## Ionised-impurity mobility of a degenerate La-doped stannate

### Problem

Consider a model of La-doped BaSnO$_3$ with electron density $n$ = 2 × 10²⁰ cm$^{-3}$. The conduction band is assumed to be single, isotropic and parabolic, and the electrons are at zero temperature. The remaining data are model parameters:

- assumed effective mass $m^*$ = 0.2 $m_e$;
- assumed static relative permittivity $\varepsilon_r$ = 20;
- assumed donor charge number $Z$ = 1, with every donor ionised.

The ions are fixed, randomly placed point charges, and they are the scatterers considered. Screening is treated in the linear Thomas–Fermi approximation and scattering in the first Born approximation.

1. Derive the mobility $\mu$ for a density $N_i$ of ions of charge $Ze$.
2. Evaluate it when the La donors are the only charged centres.
3. Singly charged acceptors of density $N_A$ = 2 × 10¹⁹ cm$^{-3}$ are now present, and the donor density is raised so that $n$ stays the same. Find the new mobility.
4. For the uncompensated model, find the local exponent $s=d\ln\mu/d\ln n$.

SI units are used, $e>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity.

### Solution

**Screened potential.** Counting both spins, a filled Fermi sphere holds
$$n=\frac{k_F^3}{3\pi^2}=\frac{(2m^*E_F)^{3/2}}{3\pi^2\hbar^3}.$$
The density of states at the Fermi energy is therefore
$$g(E_F)=\frac{dn}{dE_F}=\frac{m^*k_F}{\pi^2\hbar^2}.$$
In an electrostatic potential $\phi$, the linear Thomas–Fermi response is $\delta n=g(E_F)\,e\phi$. Poisson's equation around one ion becomes
$$-\nabla^2\phi=\frac{Ze\,\delta(\mathbf r)-e\,\delta n}{\varepsilon}.$$
Its Fourier transform gives
$$\phi_q=\frac{Ze}{\varepsilon(q^2+q_{TF}^2)},\qquad q_{TF}^2=\frac{e^2g(E_F)}{\varepsilon}=\frac{e^2m^*k_F}{\pi^2\hbar^2\varepsilon}.$$
In real space this is $\phi(r)=Ze\,e^{-q_{TF}r}/(4\pi\varepsilon r)$. The electron's potential energy has the transform $V_q=-e\phi_q$.

**Relaxation rate.** Let the field $E$ point along $z$, and let $\alpha$ be the angle between $\mathbf k$ and $z$. The field produces a deviation $\delta f\propto\cos\alpha$ from the equilibrium distribution $f_0$. In an elastic collision through an angle $\theta$, averaging over the azimuth replaces $\cos\alpha$ by $\cos\theta\cos\alpha$. The deviation thus decays at the scattering rate weighted by $1-\cos\theta$.

For randomly placed ions the scattering probabilities add. The golden rule then gives
$$\frac1\tau=N_i\frac{2\pi}{\hbar}\int\frac{d^3k'}{(2\pi)^3}\,|V_q|^2(1-\cos\theta)\,\delta(E_{k'}-E_k).$$
Scattering conserves spin, so the final density of states is $g(E_F)/2$. On the Fermi surface $q^2=2k_F^2(1-\cos\theta)$. With $u=1-\cos\theta$,
$$\frac1\tau=N_i\,\frac{2\pi}{\hbar}\,\frac{m^*k_F}{2\pi^2\hbar^2}\,\frac{Z^2e^4}{2\varepsilon^2}\int_0^2\frac{u\,du}{(2k_F^2u+q_{TF}^2)^2}.$$

The substitution $w=2k_F^2u$ turns the integral into
$$\frac{1}{4k_F^4}\int_0^{4k_F^2}\frac{w\,dw}{(w+q_{TF}^2)^2}=\frac{F(x)}{4k_F^4},$$
where
$$F(x)=\ln(1+x)-\frac{x}{1+x},\qquad x=\frac{4k_F^2}{q_{TF}^2}.$$
Inserting this result and $k_F^3=3\pi^2n$ yields
$$\frac1\tau=\frac{N_i m^*Z^2e^4F(x)}{8\pi\hbar^3\varepsilon^2k_F^3}=\frac{N_i m^*Z^2e^4F(x)}{24\pi^3\hbar^3\varepsilon^2n}.$$

**From relaxation time to mobility.** To first order in the field, the steady-state Boltzmann equation gives
$$\delta f=\frac{eE\tau}{\hbar}\frac{\partial f_0}{\partial k_z},\qquad \frac{\partial f_0}{\partial k_z}=-\cos\alpha\,\delta(k-k_F).$$
The mean velocity along the field is
$$\langle v_z\rangle=\frac2n\int\frac{d^3k}{(2\pi)^3}\frac{\hbar k\cos\alpha}{m^*}\,\delta f=-\frac{eE\tau}{m^*}\,\frac{k_F^3}{3\pi^2n}=-\frac{eE\tau}{m^*}.$$
Hence $\mu=|\langle v_z\rangle|/E=e\tau/m^*$, and
$$\boxed{\mu=\frac{24\pi^3\varepsilon^2\hbar^3n}{Z^2e^3m^{*2}N_i\left[\ln(1+x)-x/(1+x)\right]}}$$

**A form suited to numbers.** Define the effective Bohr radius
$$a^*=\frac{4\pi\varepsilon\hbar^2}{m^*e^2}.$$
Eliminating $\varepsilon$ gives
$$x=\pi k_Fa^*,\qquad \mu=\frac{3\pi}{2}\,\frac{e a^{*2}}{\hbar}\,\frac{n}{Z^2N_i}\,\frac{1}{F(x)}.$$
Since $e/\hbar$ has the unit V$^{-1}$ s$^{-1}$ and $a^{*2}$ is an area, $\mu$ has the unit m$^2$ V$^{-1}$ s$^{-1}$.

**Uncompensated model.** Charge neutrality with $Z=1$ requires $N_i=n$. The intermediate values are:

| Quantity | Value |
|---|---|
| $k_F=(3\pi^2n)^{1/3}$ | 1.81 nm$^{-1}$ |
| $a^*$ | 5.29 nm |
| $q_{TF}=2k_F/\sqrt{x}$ | 0.660 nm$^{-1}$ |
| $x=\pi k_Fa^*$ | 30.1 |
| $F(x)$ | 2.47 |
| $e/\hbar$ | 1.52 × 10¹⁵ V$^{-1}$ s$^{-1}$ |

The prefactor is
$$\mu_0=\frac{3\pi}{2}\frac{ea^{*2}}{\hbar},$$
which equals 2000 cm$^2$ V$^{-1}$ s$^{-1}$. Dividing by $F(x)$ gives

**$\mu$ = 812 cm$^2$ V$^{-1}$ s$^{-1}$.**

The corresponding relaxation time, $\tau=m^*\mu/e$, is 92.3 fs.

**Compensated model.** Each acceptor captures one electron, so neutrality gives $N_D=n+N_A$. In the Born approximation the rate depends on the square of the ion charge, so donors and acceptors scatter equally. The total density of scatterers is
$$N_i=N_D+N_A=n+2N_A,$$
or 2.40 × 10²⁰ cm$^{-3}$. Because $n$ is unchanged, so are $k_F$, $q_{TF}$ and $F(x)$. The mobility becomes
$$\mu_c=\mu\,\frac{n}{n+2N_A}.$$
The ratio $\mu_c/\mu$ is 0.833, and

**$\mu_c$ = 677 cm$^2$ V$^{-1}$ s$^{-1}$.**

**Density dependence.** With $N_i=n$ and $Z=1$, the explicit densities cancel and $\mu=\mu_0/F(x)$. The remaining dependence enters through $x\propto k_F\propto n^{1/3}$. Since $F'(x)=x/(1+x)^2$,
$$s=\frac{d\ln\mu}{d\ln n}=-\frac{x}{3}\frac{F'(x)}{F(x)}=-\frac{x^2}{3(1+x)^2F(x)}.$$
At the stated density, **$s$ = −0.126**. The negative sign means that adding ionised donors lowers the mobility. The conductivity $\sigma=ne\mu$ has the local exponent $1+s$ = 0.874, so it still rises with doping in this model.

The mobility is plotted against electron density for the uncompensated model and for a fixed acceptor density $N_A$ = 2 × 10¹⁹ cm$^{-3}$, with $m^*$ = 0.2 $m_e$, $\varepsilon_r$ = 20 and $Z=1$ in both cases. Without acceptors it falls steadily as $n$ grows. With them it first rises, because the acceptors and their compensating donors become a smaller share of the scatterers, then passes through a shallow maximum and approaches the uncompensated curve.

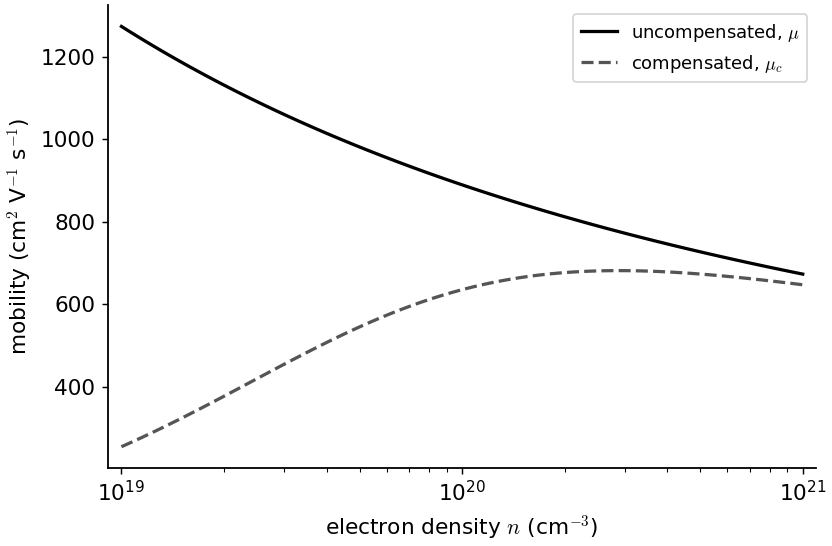

